\section*{Recoil density in a power-law collision cascade}

\subsection*{Statement}

An atom of energy $E$ starts a cascade among atoms of its own kind. Let $F(E,E_0)\,dE_0$ be the mean number of atoms set in motion with initial energy between $E_0$ and $E_0+dE_0$. The starting atom is not counted. For the cross section
\begin{equation}
d\sigma(E,T)=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T<E,\quad 0\le m<1,
\label{eq:sigma}
\end{equation}
where $T$ is the energy transferred and $C$ a positive constant, the recoil density obeys
\begin{equation}
F(E,E_0)\sim G_m\,\frac{E}{E_0^{2}}\qquad (E/E_0\to\infty),
\label{eq:result}
\end{equation}
\begin{equation}
G_m=\frac{m}{\psi(1)-\psi(1-m)}\quad(0<m<1),\qquad G_0=\lim_{m\to0}G_m=\frac{6}{\pi^{2}} .
\label{eq:G}
\end{equation}
Here $\psi=\Gamma'/\Gamma$ is the digamma function, and $\sim$ means that the ratio of the two sides tends to 1.

The exponent $m$ is the only parameter of the coefficient $G_m$, which is plotted from \eqref{eq:G} across the range $0<m<1$. The coefficient falls steadily from its limit $G_0=6/\pi^2\approx0.608$ towards zero as $m$ approaches 1.

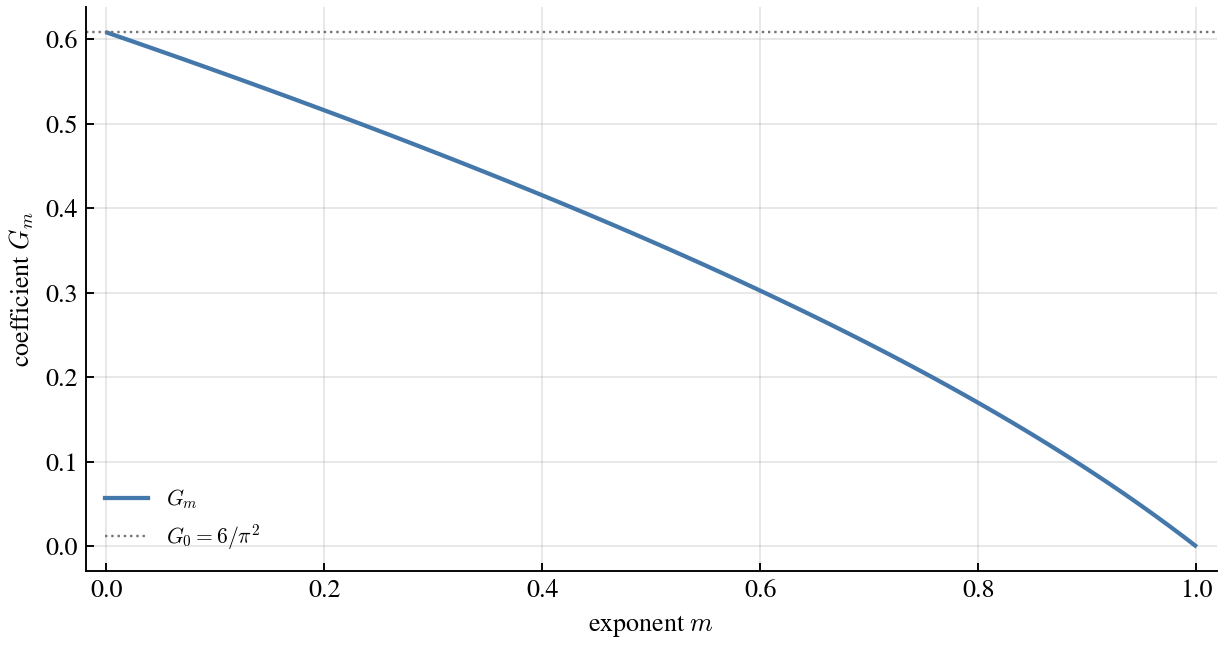

\subsection*{Premises}

\begin{enumerate}
\item The medium is infinite and random, with number density $n$. Moving atoms meet atoms at rest, in independent binary collisions.
\item All atoms have the same mass, so $T$ can reach $E$.
\item There is no binding energy and no electronic loss. A collision turns one atom of energy $E$ into two moving atoms of energies $E-T$ and $T$.
\end{enumerate}

\subsection*{Step 1: balance equation}

Collisions with $T<\eta E$, where $0<\eta\le 1/2$, are left out at first. This makes the total cross section $\sigma_\eta(E)$ finite; the limit $\eta\to0$ follows in Step 2. On a short path $\delta x$ the atom either has no collision or has one, after which both atoms continue the cascade. To first order in $\delta x$,
\begin{equation}
F_\eta(E,E_0)=(1-n\,\delta x\,\sigma_\eta)F_\eta(E,E_0)
+n\,\delta x\int_{\eta E}^{E}d\sigma\,\bigl[F_\eta(E-T,E_0)+F_\eta(T,E_0)+\delta(T-E_0)\bigr].
\end{equation}
The delta function counts the new recoil itself. The terms without $\delta x$ cancel, and so does the common factor $n\,\delta x\,C E^{-m}$. With $u=E/E_0$, $x=T/E$ and $F_\eta=f_\eta(u)/E_0$ there remains
\begin{equation}
\int_\eta^1 dx\,x^{-1-m}\bigl[f_\eta(u)-f_\eta((1-x)u)-f_\eta(xu)\bigr]=u^{m}\chi_\eta(u),
\label{eq:balance}
\end{equation}
where $\chi_\eta=1$ for $1<u<1/\eta$ and $\chi_\eta=0$ otherwise. Energy conservation gives $f_\eta(u)=0$ for $u<1$.

A bound on $f_\eta$ is needed next. Define
\begin{equation}
K_\eta(s)=\int_\eta^1 dx\,x^{-1-m}\bigl[1-(1-x)^s-x^s\bigr],\qquad \Lambda_\eta=\int_\eta^1 dx\,x^{-1-m}.
\end{equation}
For real $s>1$ the bracket is positive, so $K_\eta(s)>0$. Solve \eqref{eq:balance} for its first term, $\Lambda_\eta f_\eta(u)$, and iterate from zero; the $j$th iterate counts the recoils made when each branch is followed through at most $j$ collisions. If one iterate is at most $u^s/K_\eta(s)$, the next is at most
\begin{equation}
\frac{1}{\Lambda_\eta}\left[\frac{\Lambda_\eta-K_\eta(s)}{K_\eta(s)}\,u^s+u^m\right]\le\frac{u^s}{K_\eta(s)}\qquad(u\ge1),
\end{equation}
because $u^m\le u^s$. The iterates increase with $j$, so they converge, and $f_\eta(u)\le u^s/K_\eta(s)$ for every real $s>1$.

\subsection*{Step 2: Mellin transform}

By this bound, $\varphi_\eta(s)=\int_1^\infty f_\eta(u)\,u^{-s-1}du$ converges for $\mathrm{Re}\,s>1$. The substitution $v=au$ gives
\begin{equation}
\int_0^\infty f_\eta(au)\,u^{-s-1}du=a^{s}\varphi_\eta(s)\qquad(a>0).
\end{equation}
Multiplication of \eqref{eq:balance} by $u^{-s-1}$ and integration over $u$ therefore yield
\begin{equation}
K_\eta(s)\,\varphi_\eta(s)=\int_1^{1/\eta}u^{m-s-1}du .
\end{equation}
Near $x=0$ the difference $1-(1-x)^s$ is of order $x$, so $K_\eta(s)$ has a finite limit $K(s)$ for $m<1$ and $\mathrm{Re}\,s>m$. As $\eta\to0$,
\begin{equation}
\varphi(s)=\frac{1}{(s-m)\,K(s)}\qquad(\mathrm{Re}\,s>1).
\label{eq:phi}
\end{equation}
In the variable $\ln u$ these are Laplace transforms of non-negative functions. The continuity theorem for such transforms gives a limiting measure with transform $\varphi$. Since $K_\eta(s)$ increases to $K(s)$ for real $s>1$, the bound of Step 1 carries over: the measure has a density $f(u)\le u^s/K(s)$. This $f$ gives the recoil density $F=f(u)/E_0$ for the full cross section \eqref{eq:sigma}.

\subsection*{Step 3: the function $K$ near $s=1$}

For $0<m<1$, integration by parts and the beta integral give
\begin{equation}
\int_0^1 x^{-1-m}\bigl[1-(1-x)^s\bigr]dx
=-\frac1m+\frac sm\int_0^1x^{-m}(1-x)^{s-1}dx
=\frac1m\left[\frac{\Gamma(1-m)\Gamma(1+s)}{\Gamma(1+s-m)}-1\right].
\end{equation}
The remaining part of $K$ is $-\int_0^1x^{s-1-m}dx=-1/(s-m)$. Hence
\begin{equation}
K(s)=\frac1m\left[\frac{\Gamma(1-m)\Gamma(1+s)}{\Gamma(1+s-m)}-1\right]-\frac1{s-m}.
\label{eq:K}
\end{equation}
Since $\Gamma(2-m)=(1-m)\Gamma(1-m)$, the first term at $s=1$ equals $1/(1-m)$, and $K(1)=0$. This zero expresses energy conservation, $1-(1-x)-x=0$. Differentiation gives
\begin{equation}
K'(1)=\frac{\psi(2)-\psi(2-m)}{m(1-m)}+\frac1{(1-m)^2}.
\end{equation}
The recurrence $\psi(z+1)=\psi(z)+1/z$ turns the numerator into $\psi(1)-\psi(1-m)-m/(1-m)$. The last part cancels the second term, so that
\begin{equation}
K'(1)=\frac{\psi(1)-\psi(1-m)}{m(1-m)} .
\label{eq:Kprime}
\end{equation}
For $m=0$ the integral is $K(s)=\psi(1+s)-\psi(1)-1/s$. Then $K(1)=0$ and $K'(1)=\psi'(2)+1=\psi'(1)=\pi^2/6$, which is also the limit of \eqref{eq:Kprime} as $m\to0$.

\subsection*{Step 4: large $E/E_0$}

By \eqref{eq:phi}, $\varphi$ has a simple pole at $s=1$ with residue
\begin{equation}
G_m=\frac{1}{(1-m)K'(1)},
\end{equation}
which is \eqref{eq:G}. It remains to show that this pole fixes the limit of $f(u)/u$.

There is no other pole with $\mathrm{Re}\,s\ge1$. Indeed, with $\alpha=\mathrm{Re}\,s\ge1$,
\begin{equation}
\mathrm{Re}\bigl[1-(1-x)^s-x^s\bigr]\ge1-(1-x)^\alpha-x^\alpha\ge0,
\end{equation}
and the left side vanishes for all $x$ in $(0,1)$ only when $s=1$. Thus $\mathrm{Re}\,K(s)>0$ at every other such $s$.

Put $y=\ln u$, $g(y)=f(e^y)e^{-y}$ and $R(q)=\varphi(1+q)-G_m/q$. Then $R$ is the Laplace transform of $g-G_m$, and $-R'$ is that of $y\,(g-G_m)$. Subtraction of the pole makes $R$ regular at $q=0$. For large $|s|$ with $1\le\mathrm{Re}\,s\le2$, Stirling's formula gives $K(s)\sim\Gamma(1-m)s^m/m$ for $m>0$ and $K(s)\sim\ln s$ for $m=0$. In both cases $K'/K=O(1/|s|)$ and $\varphi=O(1/|s|)$, so
\begin{equation}
\varphi'(s)=-\varphi(s)\left[\frac1{s-m}+\frac{K'(s)}{K(s)}\right]=O(|s|^{-2}).
\end{equation}
Hence $R'$ is absolutely integrable along lines $\mathrm{Re}\,q=\epsilon$, with a common integrable bound for $0\le\epsilon\le1$. Fourier inversion for $\epsilon>0$, followed by $\epsilon\to0$, gives
\begin{equation}
y\,[g(y)-G_m]=-\frac1{2\pi}\int_{-\infty}^{\infty}R'(i\tau)\,e^{i\tau y}\,d\tau ,
\end{equation}
with $g$ taken as the continuous version of the density. By the Riemann--Lebesgue lemma the right side tends to zero as $y\to\infty$. Therefore $g(y)\to G_m$, that is, $f(u)\sim G_m u$. Since $F=f(u)/E_0$, this is \eqref{eq:result}. \hfill$\square$

\subsection*{Illustration: a 5 keV silicon self-ion cascade}

Consider a model cascade started by a Si ion of 5 keV among Si atoms, under the premises above and with an assumed exponent $m=0.25$. Equation \eqref{eq:G} gives $G_m=0.492$. Count the recoils with initial energies from $E_1=20$ eV to $E_2=50$ eV. The ratio $E/E_0$ is then at least 100, and integration of the leading term \eqref{eq:result} yields
\begin{equation}
N_{12}=\int_{E_1}^{E_2}G_m\frac{E}{E_0^2}\,dE_0
=G_mE\left(\frac1{E_1}-\frac1{E_2}\right)=73.7.
\end{equation}
At the upper edge of the window the density is $G_mE/E_2^2=0.983$ recoils per eV; at the lower edge it is 6.14 recoils per eV. These numbers belong to the model with the assumed $m$, without binding or electronic loss.